# How a Schottky envelope detector responds to load, diode, drive and heat

Dear colleague,

Your silicon Schottky power monitor has a saturation current $I_s$ = 3 µA and a load $R_L$ = 10 kΩ at 300 K. What happens to its dc output if you double the load, exchange the diode for one with twice the saturation current, halve the RF voltage, or warm the diode to 320 K? I answer for a weak drive of 10 mV and a strong one of 500 mV, both peak values.

## The law behind the answers

The model has an ideal source $V\cos\theta$ that passes dc, a diode in series with its anode towards the source, and a load bypassed so well that its voltage $V_o$ is constant over a cycle. The diode has no series resistance and no breakdown, and its current follows the exponential law at each instant. With $u=nkT/q$,

$$i=I_s\left[e^{(V\cos\theta-V_o)/u}-1\right].$$

The bypass capacitor carries no average current, so the cycle average of $i$ equals $V_o/R_L$. The average of $e^{x\cos\theta}$ is the modified Bessel function $I_0(x)$. Hence

$$I_0(x)=\left(1+\frac{y}{a}\right)e^{y},\qquad x=\frac{V}{u},\quad y=\frac{V_o}{u},\quad a=\frac{R_LI_s}{u}.$$

Here $a$ is the load divided by the zero-bias junction resistance $R_j=u/I_s$. For an assumed ideality factor $n$ = 1.05, $u$ = 27.1 mV, $R_j$ = 9.05 kΩ and $a$ = 1.11. All outputs below are the model's.

For small $x$, $\ln I_0\approx x^2/4$ and $\ln(1+y/a)\approx y/a$, which gives the square law

$$V_o\approx\frac{V^2}{4u}\,\frac{a}{1+a}.$$

For large $x$, $I_0\approx e^x/\sqrt{2\pi x}$. Then $\ln I_0$ grows as $x$, the logarithm of $1+y/a$ grows more slowly than $y$, and $V_o/V$ tends to 1. This is the linear regime.

Solving the full law gives $V_o$ = 0.481 mV for the weak drive and 366 mV for the strong one.

How does the output pass from the square law to the linear regime as the drive grows? The plot shows $V_o$ against the peak voltage $V$ on logarithmic axes, with $R_L$ = 10 kΩ, $I_s$ = 3 µA, $T$ = 300 K and $n$ = 1.05 held fixed. The full law follows the square law at the weak drive, then bends below it and approaches the line $V_o=V$, which it has not yet reached at the strong drive.

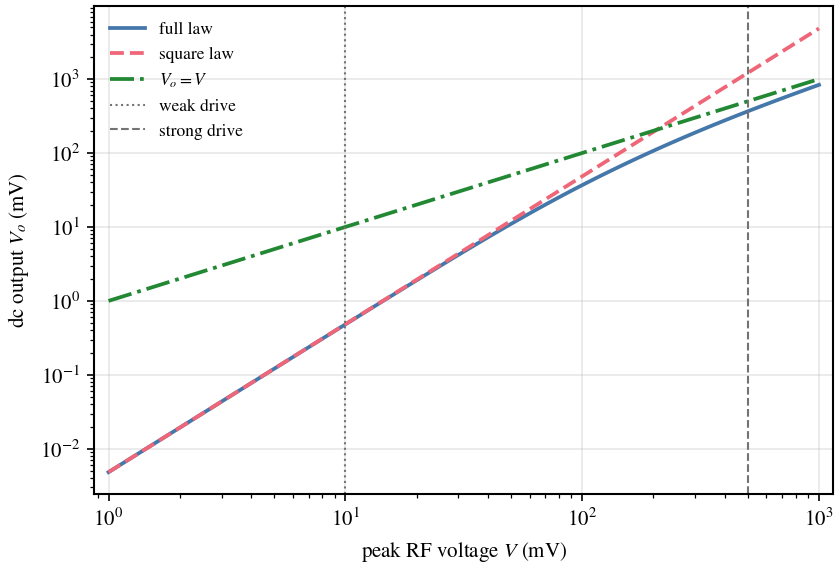

## First change: twice the load

A larger load needs less rectified current to hold the same voltage, so $V_o$ must rise. For the size, take the logarithm of the law and differentiate at fixed $x$:

$$\frac{\partial\ln V_o}{\partial\ln R_L}=\frac{1}{1+a+y}.$$

The relative gain shrinks as the output grows. In the weak limit, doubling $R_L$ multiplies the output by $2(1+a)/(1+2a)$ = 1.31. Under strong drive the first-order estimate is $\Delta V_o\approx u\,y\ln2/(1+a+y)$.

There is also a ceiling. If $y'$ is the new value, the law gives

$$y'-y=\ln\frac{1+y/a}{1+y'/(2a)}<\ln2,$$

because $y'>y$. At any drive, doubling the load therefore adds less than $u\ln2$ = 18.8 mV.

## Second change: twice the saturation current

At fixed $u$, the load and the saturation current enter through their product alone. Doubling $I_s$ therefore gives the same $V_o$ as doubling $R_L$.

An ammeter in the load distinguishes the two. With $I_s$ doubled, the load current rises by the same factor as $V_o$. With $R_L$ doubled, it falls, since $V_o$ rises by less than a factor of 2.

## Third change: half the drive

The output falls. The square law predicts a quarter of the original value. For the strong drive, write $r=I_1(x)/I_0(x)$, the derivative of $\ln I_0$, and differentiate the law at fixed $a$:

$$\frac{dV_o}{dV}=r\,\frac{a+y}{1+a+y}.$$

The derivative of $r$ is the variance of $\cos\theta$ under the weight $e^{x\cos\theta}$, so $r$ increases with $x$. The other factor increases too. Thus $V_o(V)$ is convex and starts at zero. Its chord and its tangent bracket the drop:

$$\frac{V_o}{2}<V_o(V)-V_o(V/2)<\frac V2\,\frac{dV_o}{dV}.$$

For the strong drive, the bracket runs from 183 to 228 mV. Halving the drive removes more than half of the output.

## Fourth change: a warmer diode

Two effects compete here. Heat softens the exponential, which weakens rectification. It also raises $I_s$, which lowers the junction resistance and helps the diode feed the load.

Let $s=d\ln I_s/d\ln T$, with $V$, $R_L$ and $n$ fixed. Differentiating the logarithm of the law with respect to $\ln T$ gives

$$\frac{dV_o}{d\ln T}=u\,\frac{y-xr+s\,y/(a+y)}{1+1/(a+y)}.$$

First hold $I_s$ fixed, so $s=0$. The law gives $y<\ln I_0$, and convexity of $\ln I_0$ gives $\ln I_0<xr$. The output must fall at any nonzero drive.

Now let $I_s\propto T^2e^{-\phi_B/kT}$, with an assumed constant barrier $\phi_B$ = 0.35 eV. Then $s=2+\phi_B/kT$ = 15.5. In the weak limit the slope becomes

$$\frac{d\ln V_o}{d\ln T}=\frac{\phi_B/kT-a}{1+a},$$

which is positive here. For the strong drive, the helpful term $s\,y/(a+y)$ is 14.4, against an opposing $xr-y$ of 4.44. The sign is again positive: the growth of $I_s$ reverses the answer.

## Prediction against calculation

The weak predictions use the square law before and after each change. The strong ones use the first-order slopes, multiplied by $\ln2$ for the load and by the logarithm of the temperature ratio for heating; for half the drive the bracket stands. The calculated values solve the full law again. Entries are changes of $V_o$ in mV.

| Change | Weak, predicted | Weak, calculated | Strong, predicted | Strong, calculated |
|---|---:|---:|---:|---:|
| $R_L$ or $I_s$ doubled | 0.151 | 0.149 | 16.3 | 15.8 |
| $V$ halved | −0.363 | −0.361 | bracket above | −219 |
| Warmer, $I_s$ held | −0.0441 | −0.0436 | −7.28 | −7.46 |
| Warmer, $I_s$ follows | 0.150 | 0.148 | 16.3 | 15.8 |

## A load that cancels the temperature slope

The weak-drive slope vanishes when $a=\phi_B/kT$. Inserting $a=R_LI_s q/(nkT)$ gives

$$R_L^*=\frac{n\phi_B}{qI_s},$$

with $I_s$ taken at the working temperature. For your diode in this model, $R_L^*$ = 122 kΩ. Below that load, slight warming raises the weak-drive output; above it, slight warming lowers it.